**Student:** Light damages amorphous silicon and heat repairs it. I can write one term for each, but why should the damage term be $CG^2/N^2$? Twice the light should give twice the damage.

**Lecturer:** Let's derive that term before we solve anything. Take a model film of hydrogenated amorphous silicon, the channel of a thin-film transistor, lit by a backlight. $N$ is the density of dangling-bond defects, $n$ the density of electrons in the conduction band and its tail, and $p$ the density of holes in the valence band and its tail. These are the premises:

1. Light creates $G$ electron-hole pairs per volume and time, uniformly through the film. Carriers present in the dark are left out.
2. The terminals keep the bands flat and draw no current, so carriers disappear by recombination inside the film.
3. Defects capture electrons at the rate $A_n nN$ and holes at the rate $A_p pN$, with constant coefficients.
4. Electrons and holes also recombine directly, from tail to tail, at the rate $A_t np$. Each such event creates on average $\chi$ new defects.
5. Recombination through defects carries nearly all the traffic, and $n$ and $p$ follow the slow change of $N$ without delay.
6. Each defect anneals with the same probability $\nu$ per unit time, whatever its age and whatever the light. Heat alone creates no defects.

All rates are per unit volume. Temperature is fixed, and $G$, $\nu$ and $N$ are positive unless I say otherwise.

**Student:** Then the total recombination is $G$. It doubles when the light doubles, so my objection stands.

**Lecturer:** The total doubles, but the damage comes from the tail-to-tail part alone, by premise 4. Find the carriers first. By premise 5, generation balances capture by defects:

$$G=A_n nN,\qquad G=A_p pN .$$

Therefore

$$n=\frac{G}{A_nN},\qquad p=\frac{G}{A_pN}.$$

Insert both into the creation rate:

$$\left(\frac{dN}{dt}\right)_{\text{light}}=\chi A_t np=\frac{\chi A_t}{A_nA_p}\,\frac{G^2}{N^2}=\frac{CG^2}{N^2},\qquad C=\frac{\chi A_t}{A_nA_p}.$$

At fixed $N$, doubling the light doubles $n$ and doubles $p$. The product is four times as large, and so is the damage. The $N^2$ below has the same origin: more defects mean fewer electrons and fewer holes.

**Student:** You used the defects to find $n$ and $p$, then brought the tail-to-tail events back in to create the damage. Isn't that inconsistent?

**Lecturer:** It is an approximation, and we can bound its error. Keep the tail-to-tail term in both balances, still with steady carriers:

$$G=A_nnN+A_tnp,\qquad G=A_ppN+A_tnp.$$

Subtracting them gives $A_nn=A_pp$. So both densities are reduced by a common factor $u$:

$$n=\frac{uG}{A_nN},\qquad p=\frac{uG}{A_pN}.$$

Put these into either balance and divide by $G$:

$$1=u+ru^2,\qquad r=\frac{A_tG}{A_nA_pN^2}.$$

The positive root satisfies $u<1$, hence $u=1-ru^2>1-r$. The creation rate carries the factor $u^2$. For $r<1$,

$$1>u^2>(1-r)^2>1-2r .$$

So the relative error of $CG^2/N^2$ from this source is below $2r$. We'll evaluate $r$ in the example.

**Student:** And "without delay"? The defect density moves, so the carriers can't be strictly steady.

**Lecturer:** Differentiate the result for $n$:

$$\frac{dn}{dt}=-\frac{G}{A_nN^2}\frac{dN}{dt},\qquad \frac{|dn/dt|}{G}=\frac{|dN/dt|}{A_nN^2}.$$

This ratio compares the term we dropped with the generation rate we kept. For holes, replace $A_n$ by $A_p$. We'll evaluate that too. The clock starts after the carriers have settled.

**Student:** I'm also suspicious of the constant capture coefficients. A defect that already holds an electron won't capture electrons as an empty one does.

**Lecturer:** Take a defect with two states to see what the premise means. Let a fraction $f$ be filled. Empty defects capture electrons with coefficient $b_n$, filled ones capture holes with coefficient $b_p$, and thermal emission is left out. Then

$$A_n=b_n(1-f),\qquad A_p=b_pf,\qquad C=\frac{\chi A_t}{b_nb_p\,f(1-f)} .$$

Steady occupation requires equal capture of electrons and holes, and both captures equal $G$. For any $f$ between 0 and 1 there are densities $n$ and $p$ that achieve this. The capture balance therefore does not fix $f$; charge neutrality has to. Premise 3 says that $f$ stays put while $N$ changes. If $f$ drifted, $C$ would drift with it through $f(1-f)$.

**Student:** Fine, that's a premise and I can see its price. Now the heat.

**Lecturer:** By premise 6, a density $N$ loses $\nu N$ defects per unit time. Add the two contributions:

$$\boxed{\frac{dN}{dt}=\frac{CG^2}{N^2}-\nu N}$$

The units agree. With $N$ in $\mathrm{cm^{-3}}$ and $G$ in $\mathrm{cm^{-3}\,s^{-1}}$, the constant $C$ has the unit $\mathrm{s\,cm^{-3}}$, and both terms are in $\mathrm{cm^{-3}\,s^{-1}}$.

**Student:** Why must all defects share one $\nu$? Suppose some heal faster.

**Lecturer:** Then split them into groups with densities $N_i$ and rates $\nu_i$, where $N=\sum_iN_i$. The total obeys

$$\frac{dN}{dt}=\frac{CG^2}{N^2}-\sum_i\nu_iN_i .$$

Two films with equal $N$ but different shares of fast and slow defects can have different values of the last sum. So $N$ by itself no longer determines its own rate of change. With one common $\nu$ the sum is $\nu N$, and the equation closes.

**Student:** It closes, but it's nonlinear. I'd reach for a computer.

**Lecturer:** Look at the awkward term. It has $N^2$ in the denominator, so multiply the equation by $3N^2$:

$$3N^2\frac{dN}{dt}=3CG^2-3\nu N^3 .$$

The left side is the time derivative of $N^3$ by the chain rule. Call $y=N^3$:

$$\frac{dy}{dt}=3CG^2-3\nu y .$$

That equation is linear.

**Student:** The 3 in front of $\nu$ bothers me. A defect anneals at the rate $\nu$, not $3\nu$.

**Lecturer:** Each defect does. But $y$ is a cube. When $N$ falls by a small fraction $\epsilon$, then $N^3$ falls by the fraction $3\epsilon$ to first order. The 3 belongs to the variable. We'll see shortly what it does to $N$ itself.

Now solve. Move the decay term to the left and multiply by $e^{3\nu t}$:

$$e^{3\nu t}\frac{dy}{dt}+3\nu e^{3\nu t}y=\frac{d}{dt}\left(y\,e^{3\nu t}\right)=3CG^2e^{3\nu t}.$$

With $G$ constant and $y(0)=N_0^3$, integrate from 0 to $t$:

$$y(t)e^{3\nu t}-N_0^3=\int_0^t3CG^2e^{3\nu s}\,ds=\frac{CG^2}{\nu}\left(e^{3\nu t}-1\right).$$

Multiply by $e^{-3\nu t}$ and name the constant $N_s^3=CG^2/\nu$:

$$\boxed{N^3(t)=N_s^3+\left(N_0^3-N_s^3\right)e^{-3\nu t},\qquad N_s=\left(\frac{CG^2}{\nu}\right)^{1/3}}$$

**Student:** You multiplied by $N^2$ and then have to take a cube root. Couldn't a false solution slip in?

**Lecturer:** Regroup the right side:

$$N^3(t)=N_s^3\left(1-e^{-3\nu t}\right)+N_0^3e^{-3\nu t}.$$

For $N_0>0$ and $t\ge0$ the first term is at least zero and the second is positive. So $N^3$ stays positive and has one positive cube root. Since $N$ never vanishes, the multiplication by $3N^2$ can be undone. Every positive solution of the original equation passes through the steps above, so there is one for each $N_0$.

**Student:** Let me check $N_s$ on my own. In the steady state creation equals annealing, $CG^2/N_s^2=\nu N_s$, so $N_s^3=CG^2/\nu$. Good. But can the density overshoot $N_s$ and come back?

**Lecturer:** Rewrite the solution as

$$N^3-N_s^3=(N_0^3-N_s^3)e^{-3\nu t}.$$

The exponential is positive, so the difference keeps its initial sign while its size shrinks. A film that starts below $N_s$ rises towards it, and one that starts above falls towards it. Neither crosses.

**Student:** So a heavily damaged film can improve under the backlight?

**Lecturer:** In this model, yes, if $N_0>N_s$. Annealing then outpaces creation.

**Student:** Now switch the heat off. I want the cube-root law back, and your $N_s$ goes to infinity.

**Lecturer:** $N_s$ diverges, but $N$ at a fixed time does not. Put $N_s^3=CG^2/\nu$ into the regrouped form:

$$N^3=N_0^3e^{-3\nu t}+CG^2\,\frac{1-e^{-3\nu t}}{\nu}.$$

As $\nu\to0$, the exponential tends to 1 and the fraction tends to $3t$. Hence

$$N^3=N_0^3+3CG^2t .$$

Once $3CG^2t$ is much larger than $N_0^3$, this becomes $N\approx(3C)^{1/3}G^{2/3}t^{1/3}$, the cube-root law in time.

**Student:** Next, switch the light off instead. I get $N^3=N_0^3e^{-3\nu t}$. There is that 3 again.

**Lecturer:** Take the cube root: $N=N_0e^{-\nu t}$. In the dark the density decays at the rate $\nu$, as premise 6 demands.

**Student:** And under light, close to $N_s$? By the same argument the 3 should vanish.

**Lecturer:** There it survives. Write the right side of the rate equation as $F(N)=CG^2/N^2-\nu N$. Near the steady state a small deviation $\delta N$ obeys $d(\delta N)/dt=F'(N_s)\,\delta N$, with

$$F'(N_s)=-\frac{2CG^2}{N_s^3}-\nu=-2\nu-\nu=-3\nu .$$

Annealing contributes $\nu$. The other $2\nu$ comes from the light: a film with too many defects has fewer carriers, so it creates fewer new defects. A film with too few creates more. This feedback is absent in the dark.

**Student:** So if I fit the final approach under light with an exponential and call its rate the annealing rate, I'm wrong by a factor of 3.

**Lecturer:** Within this model, yes. Divide the fitted rate by 3.

**Student:** How does the steady density respond to brightness and temperature?

**Lecturer:** At fixed temperature $N_s\propto G^{2/3}$, so eight times the light gives four times the defects. For temperature we need one more premise, an activated annealing rate:

$$\nu=\nu_0\,e^{-E_a/k_BT}.$$

If $C$, $G$ and $\nu_0$ do not depend on temperature, then

$$N_s=\left(\frac{CG^2}{\nu_0}\right)^{1/3}e^{E_a/3k_BT}.$$

The steady density falls as the film warms, with one third of the annealing energy in the exponent.

**Student:** Backlights are sometimes dimmed by pulsing. Can I put the mean $G$ into the formula?

**Lecturer:** Check with the linear equation, which also holds for a changing $G(t)$ as long as the carriers follow the light:

$$\frac{dy}{dt}=3CG^2(t)-3\nu y .$$

Let the light be periodic, and wait until $y$ repeats from one period to the next. Over a full period the left side averages to zero, so

$$\langle N^3\rangle=\frac{C\langle G^2\rangle}{\nu}.$$

What counts is the mean of the square. Suppose the light is on for a fraction $\delta$ of the time and its mean is $\bar G$. While it is on, the generation is $\bar G/\delta$, so $\langle G^2\rangle=\delta(\bar G/\delta)^2=\bar G^2/\delta$. The mean of $N^3$ is larger by $1/\delta$ than under steady light of the same mean.

**Student:** One last complaint. Premise 6 lets a film in the dark heal until no defects are left. What if heat also creates some?

**Lecturer:** Add a constant thermal source $g$ to $dN/dt$. After multiplication by $3N^2$ it becomes $3gN^2=3gy^{2/3}$, and the equation for $y$ is no longer linear. The boxed solution belongs to $g=0$.

**Student:** Then give me numbers. A transistor under a backlight at 70 °C.

**Lecturer:** We continue with the model film. The conditions of the exercise are a thickness $d$ of 50 nm, an absorbed photon flux $\Phi$ of 5 × 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$ and a starting density $N_0$ of 5 × 10¹⁵ $\mathrm{cm^{-3}}$. Each absorbed photon makes one pair, and the light is steady. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Electron capture $A_n$ | 10⁻⁸ $\mathrm{cm^3\,s^{-1}}$ |
| Hole capture $A_p$ | 5 × 10⁻⁹ $\mathrm{cm^3\,s^{-1}}$ |
| Tail-to-tail recombination $A_t$ | 10⁻⁹ $\mathrm{cm^3\,s^{-1}}$ |
| Defects per tail-to-tail event $\chi$ | 5 × 10⁻⁶ |
| Annealing prefactor $\nu_0$ | 10¹⁰ $\mathrm{s^{-1}}$ |
| Annealing energy $E_a$ | 1.1 eV |

First the coefficients:

- Generation: $G=\Phi/d=$ 1.00 × 10²⁰ $\mathrm{cm^{-3}\,s^{-1}}$.
- Creation constant: $C=\chi A_t/(A_nA_p)=$ 100 $\mathrm{s\,cm^{-3}}$.
- Annealing rate at $T=$ 343.15 K: $\nu=$ 6.99 × 10⁻⁷ $\mathrm{s^{-1}}$.

**Student:** Before you go on, you owe me two ratios.

**Lecturer:** At the start $r=$ 8.00 × 10⁻⁵, so the creation rate is off by less than twice that fraction. The carrier ratio $|dN/dt|/(A_pN^2)$ is 2.92 × 10⁻¹³. It is the larger of the two carrier ratios, because $A_p<A_n$. The film starts below $N_s$, so $N$ rises and $dN/dt$ falls. Both ratios are therefore largest at the start, and premise 5 is consistent with the numbers throughout.

The steady density is

$$N_s=\left(\frac{CG^2}{\nu}\right)^{1/3},$$

which gives 1.13 × 10¹⁶ $\mathrm{cm^{-3}}$. After 100 hours of light, the exponent $3\nu t$ is 0.755, and the boxed solution gives $N=$ 9.35 × 10¹⁵ $\mathrm{cm^{-3}}$.

**Student:** And without annealing?

**Lecturer:** Then $N^3=N_0^3+3CG^2t$ gives 1.06 × 10¹⁶ $\mathrm{cm^{-3}}$ at the same time, which is more, since nothing is removed.

**Student:** When is the film within sight of its steady state, say at 95 percent of $N_s$?

**Lecturer:** Solve the boxed result for the time:

$$t=\frac{1}{3\nu}\ln\frac{N_s^3-N_0^3}{N_s^3-N^3}.$$

With $N$ equal to that share of $N_s$, the time is 246 hours. From then on the density of this model film can rise by no more than the remaining 5 percent of $N_s$, however long the backlight stays on.

With annealing the defect density levels off below $N_s$, while without annealing it climbs past that value and keeps rising. The curves show $N$ against the time under light for the model film at 70 °C, both with $N_0=$ 5 × 10¹⁵ $\mathrm{cm^{-3}}$ and $G=$ 1.00 × 10²⁰ $\mathrm{cm^{-3}\,s^{-1}}$. The vertical line marks the time at which the annealing film reaches 95 percent of $N_s$.

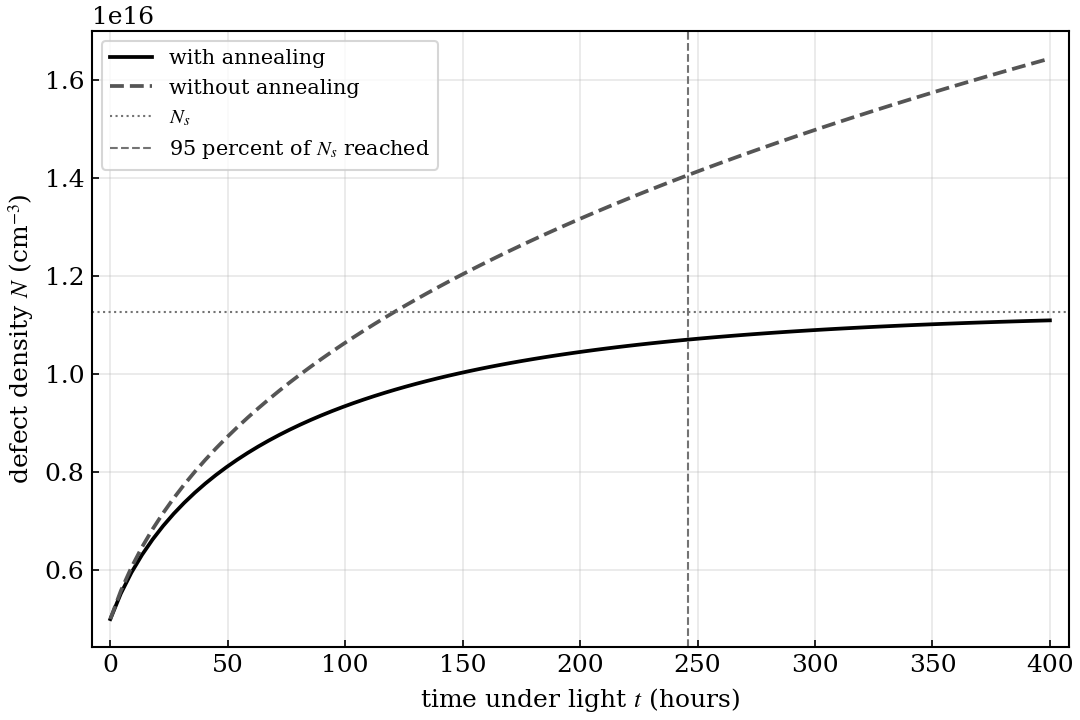

